\section*{Double potential step at a planar electrode: limits and scaling}

\subsection*{Premises and conventions}

The electrode reaction is O $+\,n e^- \rightleftharpoons$ R. At time $t=0$ the solution holds O at the uniform concentration $C^*$ and no R. Both species are soluble and move by planar diffusion alone, with coefficients $D_O$ and $D_R$, in a solution that extends to infinity. The current $i$ is purely faradaic, and reduction counts as positive. The area is $A$, and $F$ is the Faraday constant.

The first step, at $t=0$, holds the surface concentration of O at zero. The second, at $t=\tau$, holds that of R at zero. The current is called $i_f$ before $\tau$ and $i_r$ after it.

\subsection*{Result}

\begin{equation}
i_f(t)=nFAC^*\sqrt{\frac{D_O}{\pi t}},\qquad 0<t<\tau ,
\label{eq:f}
\end{equation}
\begin{equation}
-i_r(t)=nFAC^*\sqrt{\frac{D_O}{\pi}}\left[\frac{1}{\sqrt{t-\tau}}-\frac{1}{\sqrt t}\right],\qquad t>\tau .
\label{eq:r}
\end{equation}
Neither current depends on $D_R$. At equal times after the two steps,
\begin{equation}
\rho_0\equiv\frac{-i_r(2\tau)}{i_f(\tau)}=1-\frac{1}{\sqrt2},
\label{eq:rho}
\end{equation}
which is 0.293.

\subsection*{Dimensional analysis}

The flux $i/(nFA)$ can depend on $C^*$, $D_O$, $D_R$, $\tau$ and $t$. These six quantities involve amount, length and time, so they form three independent groups:
\begin{equation}
\frac{i}{nFAC^*}\sqrt{\frac{\tau}{D_O}}=\Phi\!\left(\frac{t}{\tau},\frac{D_R}{D_O}\right).
\end{equation}
Equations \eqref{eq:f} and \eqref{eq:r} show that the second argument drops out. With the scaled delay $s=(t-\tau)/\tau$, all reverse transients fall on one curve,
\begin{equation}
\mathcal R(s)\equiv\frac{-i_r}{i_f(\tau)}=\frac1{\sqrt s}-\frac1{\sqrt{1+s}} .
\label{eq:R}
\end{equation}
At fixed $s$ the current scales as $nAC^*D_O^{1/2}\tau^{-1/2}$. These power laws in $n$, $A$, $C^*$ and $D_O$ have no crossover within the premises above.

\subsection*{Regimes of delay and switching time}

\begin{equation}
\mathcal R=\begin{cases}
s^{-1/2}-1+\tfrac12 s+\dots, & s\ll1,\\[2pt]
\tfrac12 s^{-3/2}\left(1-\tfrac{3}{4s}+\dots\right), & s\gg1 .
\end{cases}
\label{eq:Rlim}
\end{equation}
The leading terms meet at $s=1/2$. There $\mathcal R$ is the fraction $1-1/\sqrt3$ of their common value, or 0.423. The reverse current equals $i_f(\tau)$ in magnitude at $s=$ 0.282.

The plot below shows $\mathcal R$ against the scaled delay $s$ on logarithmic axes, together with the two leading terms of \eqref{eq:Rlim}. The full curve lies below both straight lines and bends from the slope $-1/2$ at short delays to $-3/2$ at long ones, around their crossing at $s=1/2$.

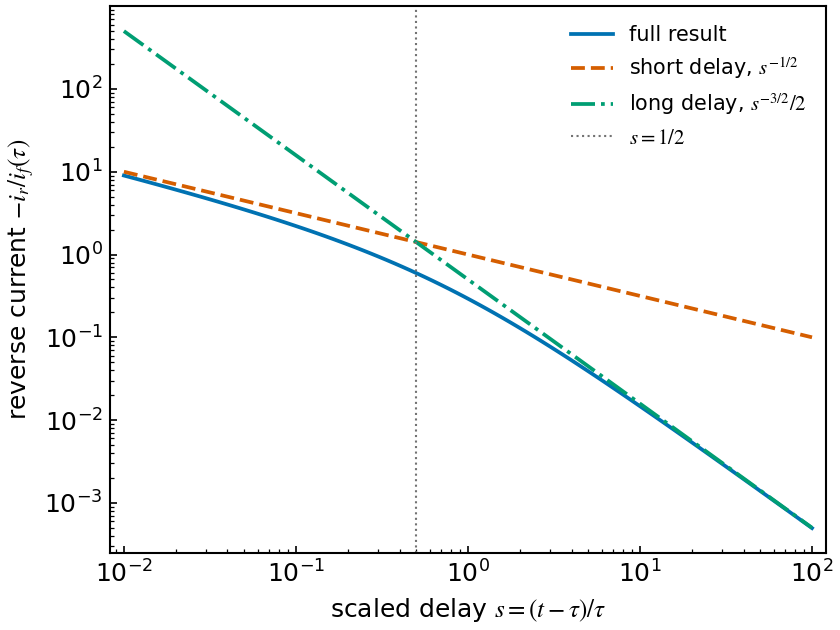

At a fixed delay $u=t-\tau$, the same limits describe the switching time. For $\tau\gg u$ the reverse current tends to $nFAC^*\sqrt{D_O/(\pi u)}$, with relative correction $-\sqrt{u/\tau}$. For $\tau\ll u$ it is proportional to $\tau$, with relative correction $-3\tau/(4u)$. The crossover lies at $\tau=2u$.

The reverse charge, divided by the forward charge $2\tau i_f(\tau)$, is
\begin{equation}
q(s)=1+\sqrt s-\sqrt{1+s}=\begin{cases}
\sqrt s-\tfrac12 s+\dots, & s\ll1,\\[2pt]
1-\tfrac12 s^{-1/2}+\dots, & s\gg1 .
\end{cases}
\label{eq:q}
\end{equation}
Half of the charge is recovered at $s=9/16$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ & $\mathcal R$ & $s^{-1/2}$ & $\tfrac12s^{-3/2}$ & $q$\\
\hline
1/10 & 2.21 & 3.16 & 15.8 & 0.267\\
1/2 & 0.598 & 1.41 & 1.41 & 0.482\\
1 & 0.293 & 1.00 & 0.500 & 0.586\\
10 & 0.0147 & 0.316 & 0.0158 & 0.846\\
\hline
\end{tabular}
\end{center}

\subsection*{Regimes of potential and of $D_R$}

Let the steps now go to finite potentials, first $E_1$ and then $E_2>E_1$, and let the surface obey the Nernst equation with formal potential $E^{0\prime}$. With gas constant $R$ and temperature $T$, define
\begin{equation}
a=\sqrt{\frac{D_O}{D_R}}\;e^{nF(E_1-E^{0\prime})/RT},\qquad
b=\sqrt{\frac{D_R}{D_O}}\;e^{-nF(E_2-E^{0\prime})/RT}.
\label{eq:ab}
\end{equation}
The forward current \eqref{eq:f} acquires the factor $1/(1+a)$, and the ratio at $2\tau$ becomes
\begin{equation}
\rho=1-\frac1{\sqrt2}-\frac{b(1+a)}{1+b}.
\label{eq:rhoab}
\end{equation}

\begin{itemize}
\item \emph{First potential.} The factor is $1-a+\dots$ for $a\ll1$ and $a^{-1}(1-a^{-1}+\dots)$ for $a\gg1$, with the crossover at $a=1$. If $b\to0$ at fixed $a$, the ratio returns to $\rho_0$ whatever the value of $a$.
\item \emph{Second potential.} With $a\to0$, the ratio is $\rho_0-b+\dots$ for $b\ll1$ and $-1/\sqrt2+1/b+\dots$ for $b\gg1$. In the second limit the reverse step changes nothing and the forward decay continues. The ratio passes through zero at $b=\sqrt2-1$.
\item \emph{Diffusion coefficient of R.} At fixed potentials the product $p=ab=e^{-nF(E_2-E_1)/RT}$ does not contain $D_R$, while $b$ grows as $\sqrt{D_R}$. Then $\rho=\rho_0-p-b(1-p)+\dots$ for small $b$, and $\rho=-1/\sqrt2+(1-p)/b+\dots$ for large $b$. The crossovers $a=1$ and $b=1$ lie at
\begin{equation}
\frac{D_R}{D_O}=e^{2nF(E_1-E^{0\prime})/RT}\quad\text{and}\quad
\frac{D_R}{D_O}=e^{2nF(E_2-E^{0\prime})/RT}.
\label{eq:win}
\end{equation}
Far inside this window $a\ll1$ and $b\ll1$, and the currents tend to \eqref{eq:f} and \eqref{eq:r}, which do not contain $D_R$.
\end{itemize}

\subsection*{Regimes of layer thickness}

Let an impermeable wall now stand at distance $L$ from the electrode. Take $D_O=D_R=D$ and return to the limiting potentials. The new group is $\lambda=D\tau/L^2$, and
\begin{equation}
\rho=\begin{cases}
1-\dfrac1{\sqrt2}+\sqrt2\,e^{-1/(2\lambda)}+\dots, & \lambda\ll1,\\[6pt]
1-e^{-\pi^2\lambda/4}\left(1-e^{-2\pi^2\lambda}+\dots\right), & \lambda\gg1 .
\end{cases}
\label{eq:lam}
\end{equation}
The leading forms $1-1/\sqrt2$ and $1-e^{-\pi^2\lambda/4}$ meet at $\lambda_c=2\ln2/\pi^2$, which is 0.140.

\subsection*{Numbers for Fe$^{3+}$/Fe$^{2+}$ at a platinum film}

The model cell has a patterned platinum film on an oxidised silicon wafer as its electrode. Here O is Fe$^{3+}$, R is Fe$^{2+}$ and $n=1$. The conditions are $A=$ 0.2 cm$^2$, $C^*=$ 10 mol/m$^3$, $\tau=$ 1 s and $T=$ 298 K. The assumed diffusion coefficients are $D_O=$ 5 × 10⁻⁶ cm$^2$/s and $D_R=$ 6 × 10⁻⁶ cm$^2$/s. The currents below belong to this model.

\begin{itemize}
\item The diffusion length $\sqrt{D_O\tau}$ is 0.0224 mm. At limiting potentials, $i_f(\tau)$ is 0.243 mA and $-i_r(2\tau)$ is 0.0713 mA.
\item The reverse current matches $i_f(\tau)$ in magnitude 0.282 s after switching. Its leading asymptotes cross at a delay of 0.500 s.
\item For steps to 0.15 V below and above $E^{0\prime}$, $a$ is 0.00265 and $b$ is 0.00318. Equation \eqref{eq:rhoab} gives $\rho=$ 0.2897, against 0.2929 in the limit. The window \eqref{eq:win} runs from $D_R/D_O=$ 8.44 × 10⁻⁶ to 1.18 × 10⁵.
\item With $a\to0$, the ratio vanishes when $E_2$ lies 22.6 mV above the half-wave potential $E_{1/2}=E^{0\prime}+(RT/2nF)\ln(D_R/D_O)$.
\item For a layer of thickness $L=$ 0.1 mm, with both coefficients set to $D_O$, $\lambda$ is 0.0500. This is below $\lambda_c$, and the leading correction to $\rho_0$ is 6.42 × 10⁻⁵. The crossover would need a switching time of 2.81 s at this thickness, or a thickness of 0.0597 mm at the stated $\tau$.
\end{itemize}

\subsection*{Proofs}

\paragraph{Surface concentrations.}
Let $x$ be the distance from the electrode. Use the coordinate $y=x/\sqrt{D_O}$ for O and $y=x/\sqrt{D_R}$ for R. Both concentrations then obey $\partial_tC=\partial_y^2C$, and so does
\begin{equation}
w(y,t)=\sqrt{D_O}\,C_O+\sqrt{D_R}\,C_R .
\end{equation}
At the electrode, $\partial_yw=D_O\partial_xC_O+D_R\partial_xC_R=0$, because each O consumed yields one R. Since $w$ starts uniform and has no flux at the surface, it stays uniform. Hence
\begin{equation}
C_O(0,t)+\sqrt{\frac{D_R}{D_O}}\,C_R(0,t)=C^* .
\label{eq:sum}
\end{equation}
Setting $C_R(0,t)=0$ therefore sets $C_O(0,t)=C^*$. This removes $D_R$ from the problem for O.

\paragraph{Superposition.}
Let the surface concentration of O be $C_1$ for $0<t<\tau$ and $C_2$ afterwards. By linearity, for $t>\tau$,
\begin{equation}
C_O=C^*-(C^*-C_1)\,\mathrm{erfc}\frac{x}{2\sqrt{D_Ot}}+(C_2-C_1)\,\mathrm{erfc}\frac{x}{2\sqrt{D_O(t-\tau)}} .
\end{equation}
Before $\tau$ the last term is absent. The current is $i=nFAD_O\,\partial_xC_O$ at $x=0$, so
\begin{equation}
i=nFA\sqrt{\frac{D_O}{\pi}}\left[\frac{C^*-C_1}{\sqrt t}-\frac{C_2-C_1}{\sqrt{t-\tau}}\right],\qquad t>\tau .
\label{eq:gen}
\end{equation}
The choice $C_1=0$, $C_2=C^*$ gives \eqref{eq:f} and \eqref{eq:r}. Setting $t=2\tau$ gives \eqref{eq:rho}.

\paragraph{Delay and charge.}
Expanding $(1+s)^{-1/2}=1-s/2+\dots$ gives the first line of \eqref{eq:Rlim}. For large $s$, write
\begin{equation}
\mathcal R=s^{-1/2}\left[1-(1+1/s)^{-1/2}\right]=s^{-1/2}\left[\frac1{2s}-\frac3{8s^2}+\dots\right],
\end{equation}
which is the second line. The derivative $-\tfrac12[s^{-3/2}-(1+s)^{-3/2}]$ is negative, so $\mathcal R$ takes the value 1 once. Integration gives $q=\tfrac12\int_0^s\mathcal R\,ds'$, which is \eqref{eq:q}. The condition $q=1/2$ reads $\sqrt{1+s}-\sqrt s=1/2$. Its reciprocal is $\sqrt{1+s}+\sqrt s=2$, and subtraction gives $\sqrt s=3/4$.

\paragraph{Finite potentials.}
The Nernst condition $C_O/C_R=e^{nF(E-E^{0\prime})/RT}$ at the surface, combined with \eqref{eq:sum}, gives $C_1=C^*a/(1+a)$ and $C_2=C^*/(1+b)$. Then $C^*-C_1=C^*/(1+a)$, which is the forward factor, and
\begin{equation}
\frac{C_2-C_1}{C^*-C_1}=\frac{1-ab}{1+b}=1-\frac{b(1+a)}{1+b} .
\end{equation}
Inserting this in \eqref{eq:gen} at $t=2\tau$ yields \eqref{eq:rhoab}. Its expansions in $a$, $b$ and $1/b$ give the listed limits. For $a\to0$ the zero satisfies $1/(1+b)=1/\sqrt2$.

\paragraph{Finite layer.}
With equal coefficients, $C_O+C_R$ stays at $C^*$ between the electrode and the wall, so the reverse step again restores $C_O(0,t)=C^*$. A single forward step gives, by separation of variables,
\begin{equation}
I(t)=\frac{2nFAC^*D}{L}\sum_{k=0}^{\infty}e^{-(k+1/2)^2\pi^2Dt/L^2}.
\end{equation}
Poisson summation turns this into
\begin{equation}
I(t)=nFAC^*\sqrt{\frac{D}{\pi t}}\left[1+2\sum_{m=1}^{\infty}(-1)^m e^{-m^2L^2/(Dt)}\right].
\end{equation}
Superposition gives $-i_r(2\tau)=I(\tau)-I(2\tau)$, hence $\rho=1-I(2\tau)/I(\tau)$. The leading terms of the second series give the first line of \eqref{eq:lam}, and the two slowest modes of the first series give the second line.